# The loss of a flat passband: limits and scaling

## 1. Model and scales

An arrayed-waveguide grating images the field at the end of its input guide onto a row of output guides. The image slides sideways as the optical frequency $\nu$ changes. We adopt three premises.

- The field is scalar and depends on one transverse coordinate $x$; the vertical profiles of image and output mode match.
- The array forms a lossless image $f(x)$ at unit magnification. The image may be complex, has $\int|f|^2dx=1$, and keeps its shape while moving by $s=D(\nu-\nu_0)$. Here $D$ is a constant dispersion and $\nu_0$ the channel centre.
- The output guide accepts a single mode, $g(x)=(2/\pi w^2)^{1/4}e^{-x^2/w^2}$, where $w$ is the $1/e$ radius of the field.

Integrals without limits run over the whole line. The power transmission is

$$T(s)=|a(s)|^2,\qquad a(s)=\int g(x)f(x-s)\,dx, \tag{1}$$

and the Cauchy–Schwarz inequality gives $T\le1$. The loss in decibels is $-10\log_{10}T$. A band of frequency width $\Delta\nu$ covers $|s|\le B/2$, with $B=D\,\Delta\nu$. Call the lowest transmission in this band $T_{\min}$ and the mean $\bar T$.

> **Predict.** If the image shape is free, what can the largest area $A=\int T\,ds$ and the best band transmission depend on?

The area is a length, and after optimising over $f$ the one length left is $w$. A finite upper limit on $A$ must therefore be a number times $w$. The best band transmission is dimensionless, so it is a function of

$$b=B/w .$$

Wavelength, refractive index and dispersion act on it through this ratio.

## 2. The area bound

> **Predict.** Can the area grow without limit as the image widens?

Define $F(k)=(2\pi)^{-1/2}\int f(x)e^{-ikx}dx$, and $G(k)$ likewise from $g$. Since $G$ is real, $a(s)=\int G F e^{-iks}dk$, and Parseval's theorem gives $A=2\pi\int G^2|F|^2dk$. The Gaussian integral for $G$ yields $2\pi G^2=\sqrt{2\pi}\,w\,e^{-k^2w^2/2}$. Hence

$$A=\sqrt{2\pi}\,w\,\eta,\qquad \eta=\int|F(k)|^2e^{-k^2w^2/2}dk . \tag{2}$$

The spectrum $|F|^2$ has unit area, and its weight is below one at every $k\ne0$. Thus the area efficiency $\eta$ is below one for every image. The band holds at most the whole area, so $BT_{\min}\le B\bar T\le A$ and

$$T_{\min}\le\bar T<\frac{\sqrt{2\pi}\,w}{B}=\frac{\sqrt{2\pi}}{b}. \tag{3}$$

This ceiling crosses the ceiling $T\le1$ at $b_c=\sqrt{2\pi}$, or 2.51. Beyond $b_c$ the loss corresponding to $\bar T$ or $T_{\min}$ has a floor of $10\log_{10}(b/b_c)$, which rises by 3.01 dB for each doubling of the band.

The phase of $F$ is absent from (2). Paraxial defocus multiplies $F$ by a phase factor, so it redistributes the area without changing it.

## 3. Wide and narrow images

> **Predict.** Which comes closer to the area bound, an image matched to the output mode or a much wider one?

Let $\langle k^2\rangle=\int k^2|F|^2dk=\int|f'|^2dx$ be finite. Stretching an image of fixed shape narrows its spectrum, and we call the image wide once $w^2\langle k^2\rangle\ll1$. Expanding the weight in (2) in this limit, and separately applying Jensen's inequality to the exponential, gives

$$\eta\simeq1-\tfrac12w^2\langle k^2\rangle,\qquad \eta\ge e^{-w^2\langle k^2\rangle/2}. \tag{4}$$

For a narrow image, insert the definition of $F$ into (2) and integrate over $k$:

$$A=\iint f^*(x)f(x')\,e^{-(x-x')^2/2w^2}dx\,dx' . \tag{5}$$

Take an even image with finite moments $M_j=\int x^jf\,dx$. Expanding the exponential gives

$$A\simeq|M_0|^2-\frac{\mathrm{Re}(M_0^*M_2)}{w^2}. \tag{6}$$

The leading term is set by the image and does not contain $w$.

A Gaussian image of field radius $v$ connects the two limits. Equation (1) and its integral give

$$T(s)=\frac{2vw}{v^2+w^2}\,e^{-2s^2/(v^2+w^2)},\qquad \eta=\frac{v}{\sqrt{v^2+w^2}}. \tag{7}$$

For $v\ll w$, $\eta\simeq(v/w)(1-v^2/2w^2)$, in agreement with (6). For $v\gg w$, $\eta\simeq1-w^2/2v^2$, in agreement with (4). The leading terms cross at $v=w$. There the peak transmission is one, but $\eta=1/\sqrt2$: the matched image has the highest peak, and a wider Gaussian has more area.

## 4. Narrow and wide bands

To find the best mean transmission $\Lambda(b)$, let $P$ be the linear map from $f$ to the amplitude $a(s)$ on the band. Then $B\bar T=\|Pf\|^2$. Its maximum is the largest eigenvalue of $P^\dagger P$, which is also that of $PP^\dagger$. The kernel of $PP^\dagger$ is the overlap of two displaced output modes, $e^{-(s-s')^2/2w^2}$. With $y=s/w$,

$$\Lambda(b)=\frac1b\max_h\int_{-b/2}^{b/2}\!\int_{-b/2}^{b/2}h(y)h(y')\,e^{-(y-y')^2/2}dy\,dy', \tag{8}$$

where $h$ is real and normalised on the band. Every image obeys $T_{\min}\le\bar T\le\Lambda$.

> **Predict.** For $b<b_c$, inequality (3) demands no loss. Can the loss vanish there?

**Small $b$.** At lowest order the kernel is one, and the maximising $h$ is constant. First-order perturbation theory subtracts the band average of $(y-y')^2/2$. Each coordinate has variance $b^2/12$, so

$$\Lambda=1-\frac{b^2}{12}+O(b^4). \tag{9}$$

The loss starts quadratically. The matched image has $T=e^{-y^2}$, whose band mean is also $1-b^2/12$ at this order, so reshaping it gains nothing at order $b^2$.

**Large $b$.** Try $h=\sqrt{2/b}\,\cos(\pi y/b)$ on the band and zero outside, for which $\int h'^2dy=\pi^2/b^2$. The double integral in (8) has the form of (5) with $w=1$. The inequality in (4) therefore applies, and together with (3) it gives

$$\frac{\sqrt{2\pi}}{b}\,e^{-\pi^2/2b^2}\le\Lambda<\frac{\sqrt{2\pi}}{b}. \tag{10}$$

The kernel is even and positive and has a finite second moment. Under these conditions Widom's theorem on the extreme eigenvalues of translation kernels shows that the cosine gives the leading correction:

$$\Lambda=\frac{\sqrt{2\pi}}{b}\left[1-\frac{\pi^2}{2b^2}+o(b^{-2})\right].$$

The table compares the limits with $\Lambda$ found by diagonalising (8) on a midpoint grid of 40 points.

| $b$ | $1-b^2/12$ | $\Lambda$ | Lower bound in (10) | $\min(1,b_c/b)$ |
|---|---|---|---|---|
| 0.5 | 0.979 | 0.980 | – | 1 |
| 1 | 0.917 | 0.925 | – | 1 |
| 2.51 | 0.476 | 0.696 | 0.456 | 1 |
| 4 | – | 0.521 | 0.460 | 0.627 |
| 10 | – | 0.241 | 0.239 | 0.251 |

At the crossover $b=b_c$, the best mean transmission already corresponds to a loss of 1.57 dB.

The plot below shows $\Lambda$ against $b$, together with the ceiling $\min(1,b_c/b)$, the lower bound in (10) and the band mean of the matched image, $T=e^{-y^2}$. The matched image is nearly optimal for a narrow band but falls behind for a wide one, where the two bounds in (10) close in on $\Lambda$. The best mean transmission passes smoothly between these regimes and lies farthest below the ceiling at the crossover $b_c$.

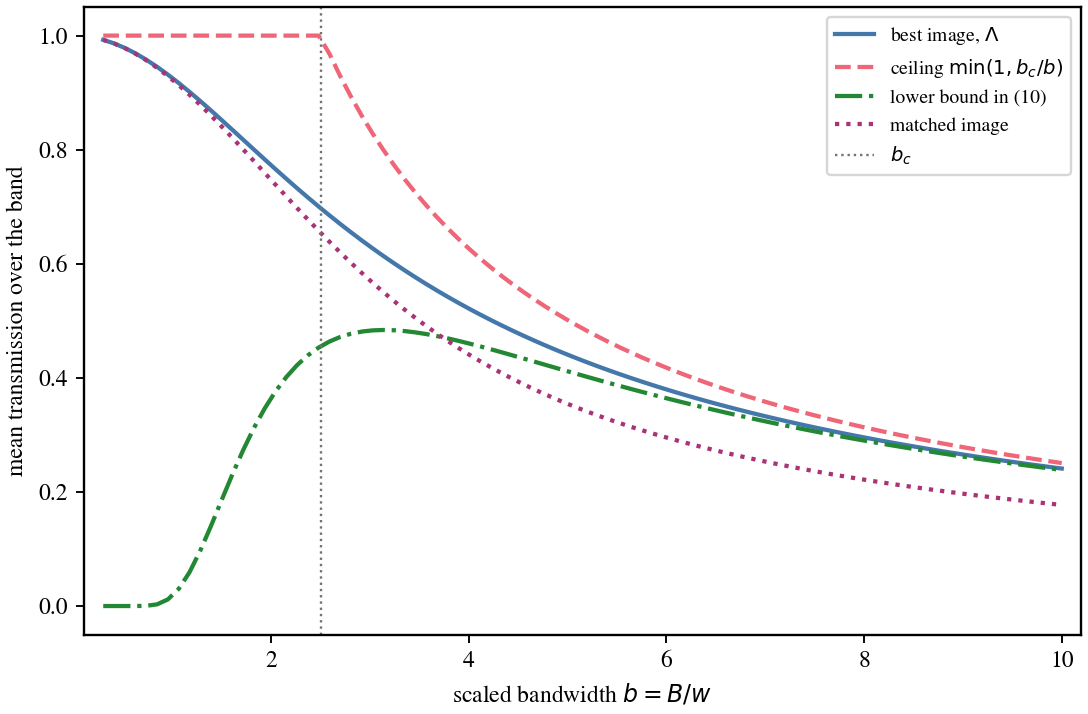

> **Predict.** The cosine trial function tapers towards the band edges. Can the lowest transmission in the band also approach the ceiling (3)?

Take a rectangular image of width $B+2mw$, with a margin $m>0$. Its response falls with $|s|$, so (1) at the band edge gives

$$T_{\min}=\frac{\sqrt{2\pi}}{b+2m}\left[\frac{\operatorname{erf}m+\operatorname{erf}(b+m)}{2}\right]^2 .$$

Choose $m=\sqrt{\ln b}$ and let $b\to\infty$. The bracket tends to one and $m/b$ to zero, so $bT_{\min}\to\sqrt{2\pi}$. The constant in (3) cannot be lowered, even for a flat band.

## 5. The parabolic horn

Let the input guide end in a horn of length $L$ that widens from $W_0$ to $W_1$ according to

$$W(z)^2=W_0^2+(W_1^2-W_0^2)\,z/L .$$

We assume hard walls at $x=\pm W/2$ and paraxial propagation, $i\partial_z\psi=-\partial_x^2\psi/2\beta$. Here $\beta=2\pi n/\lambda$, with effective index $n$ and vacuum wavelength $\lambda$ taken at the channel centre. The model keeps the two lowest even modes,

$$u_1=\sqrt{2/W}\cos\frac{\pi x}{W},\qquad u_3=-\sqrt{2/W}\cos\frac{3\pi x}{W}.$$

Light enters in $u_1$, and the image is $f=c_1u_1+c_3u_3$ at the mouth. All horn results below belong to this two-mode model.

The modes dephase at the rate $(9-1)\pi^2/2\beta W^2=4\pi^2/\beta W^2$. The widening couples them at the rate $\kappa W'/W$, where $W'=dW/dz$ and

$$\kappa=W\!\int u_3\,\partial_Wu_1\,dx=-W\!\int u_1\,\partial_Wu_3\,dx=\tfrac34 ,$$

with the integrals taken between the walls.

> **Predict.** How does the ratio of the two rates change along the horn?

It stays constant, because the parabola has constant $WW'$. Use $\tau=\ln(W/W_0)$ as the coordinate, project the wave equation on the two modes and remove their mean phase:

$$\frac{dc_1}{d\tau}=i\delta c_1+\kappa c_3,\qquad \frac{dc_3}{d\tau}=-i\delta c_3-\kappa c_1,\qquad \delta=\frac{2\pi\lambda L}{n(W_1^2-W_0^2)} .$$

With $\Omega=\sqrt{\delta^2+\kappa^2}$ and $\tau_1=\ln(W_1/W_0)$, the amplitudes at the mouth are

$$c_1=\cos\Omega\tau_1+i\frac{\delta}{\Omega}\sin\Omega\tau_1,\qquad c_3=-\frac{\kappa}{\Omega}\sin\Omega\tau_1 . \tag{11}$$

The response as a function of $s/w$ thus depends on three numbers: the scaled length $\delta$, the flare $\tau_1$ and the mouth ratio $\rho=W_1/w$. Write $p=|c_3|^2$ for the converted power.

**Length.** For $\delta\ll\kappa$ at fixed flare, $\Omega\simeq\kappa+\delta^2/2\kappa$ gives

$$p\simeq\sin^2\kappa\tau_1-\frac{\delta^2}{\kappa^2}\sin\kappa\tau_1\,(\sin\kappa\tau_1-\kappa\tau_1\cos\kappa\tau_1).$$

For $\delta\gg\kappa$, $p$ oscillates under the envelope $\kappa^2/\Omega^2\simeq(\kappa/\delta)^2(1-\kappa^2/\delta^2)$. This falls as $L^{-2}$, so a long horn delivers $u_1$. The crossover $\delta=\kappa$ lies at the length

$$L_c=\frac{3n(W_1^2-W_0^2)}{8\pi\lambda}.$$

**Flare.** At fixed $\delta$ and $\Omega\tau_1\ll1$, $p\simeq\kappa^2\tau_1^2(1-\Omega^2\tau_1^2/3)$. The growth ends at $\Omega\tau_1=\pi/2$, and for larger flare $p$ oscillates with period $\pi/\Omega$.

**Mouth.** Hold $c_1$ and $c_3$ fixed. The derivatives of the two modes are orthogonal, so $\langle k^2\rangle=\pi^2(1+8p)/W_1^2$. Integrating the modes gives $M_0=(2\sqrt{2W_1}/\pi)(c_1+c_3/3)$. Equations (4) and (6) become

$$\eta\simeq1-\frac{\pi^2(1+8p)}{2\rho^2}\quad(\rho\gg1),\qquad \eta\simeq\frac{8\rho\,|c_1+c_3/3|^2}{\pi^2\sqrt{2\pi}}\quad(\rho\ll1). \tag{12}$$

Define the crossover $\rho_c$ as the ratio at which the second expression reaches one.

> **Predict.** Which phase $\Omega\tau_1$ moves power from the centre of the image to its shoulders?

The interference term in $|f|^2$ is $2\,\mathrm{Re}(c_1^*c_3)\,u_1u_3$, and $u_1u_3$ is negative at the centre and positive near the walls. We therefore need a positive value of

$$\mathrm{Re}(c_1^*c_3)=-\frac{\kappa}{2\Omega}\sin2\Omega\tau_1 .$$

This first occurs for $\pi/2<\Omega\tau_1<\pi$. We choose the midpoint, $\Omega\tau_1=3\pi/4$.

## 6. Numbers for a silica-on-silicon model

For a model silica-on-silicon array, assume an effective index of 1.45, an output field radius of 4 μm, and a horn widening from 12 μm to 36 μm. Assume also an output pitch of 40 μm. The wavelength is 1.55 μm, the channel spacing 100 GHz and the required band 40 GHz.

The dispersion, pitch divided by spacing, is 0.400 μm/GHz. The band then spans 16 μm, and $b$ is 4. The crossover $b_c$ corresponds to 25.1 GHz, so the required band lies beyond it. By (3), the mean transmission over the band is below 0.627, a loss floor of 2.03 dB. The sharper limit $\Lambda$ raises the floor to 2.83 dB.

The chosen phase requires a scaled length $\delta$ of 2.01, so the horn is 345 μm long, against a crossover length of 129 μm. Equation (11) gives a converted power $p$ of 0.0611. The mouth ratio $\rho$ is 9, above the crossover value 2.91. The wide-mouth form in (12) gives an area efficiency of 0.909, and the full integral (2) gives 0.934.

Inserting the image into (1) gives a passband that is even in the detuning:

| Detuning (GHz) | 0 | 5 | 10 | 15 | 20 |
|---|---|---|---|---|---|
| $T$ | 0.368 | 0.369 | 0.372 | 0.369 | 0.349 |

These values span 0.28 dB, and the lowest is at the band edge, where the loss is 4.58 dB. By (7), a matched Gaussian image would lose nothing at the centre and 17.4 dB at the edge.

> **Predict.** Does the horn miss the ceiling (3) mainly through a shortage of area or through the placement of that area?

Factor the edge transmission as

$$T(B/2)=\frac{\sqrt{2\pi}}{b}\times\eta\times\frac{B\,T(B/2)}{A}.$$

The three factors cost 2.03 dB, 0.298 dB and 2.25 dB. The last factor compares the rectangle of width $B$ and height $T(B/2)$ with the whole area. It costs more than $\eta$, so placement is the larger part of the shortfall.

> **Predict.** Could another horn, or a magnified device, hold the loss to 1 dB over this band?

Another horn cannot, because (3) holds for every image: at this $w$ and $D$, that loss requires a band narrower than 31.6 GHz. Magnification cannot either. Multiplying every transverse length, including the pitch, by $\gamma$ and the horn length by $\gamma^2$ leaves $b$, $\rho$, $\tau_1$ and $\delta$ unchanged, and with them the passband. Lowering the floor requires a smaller $b=D\,\Delta\nu/w$, which at fixed band and channel spacing means a larger ratio of output mode radius to pitch.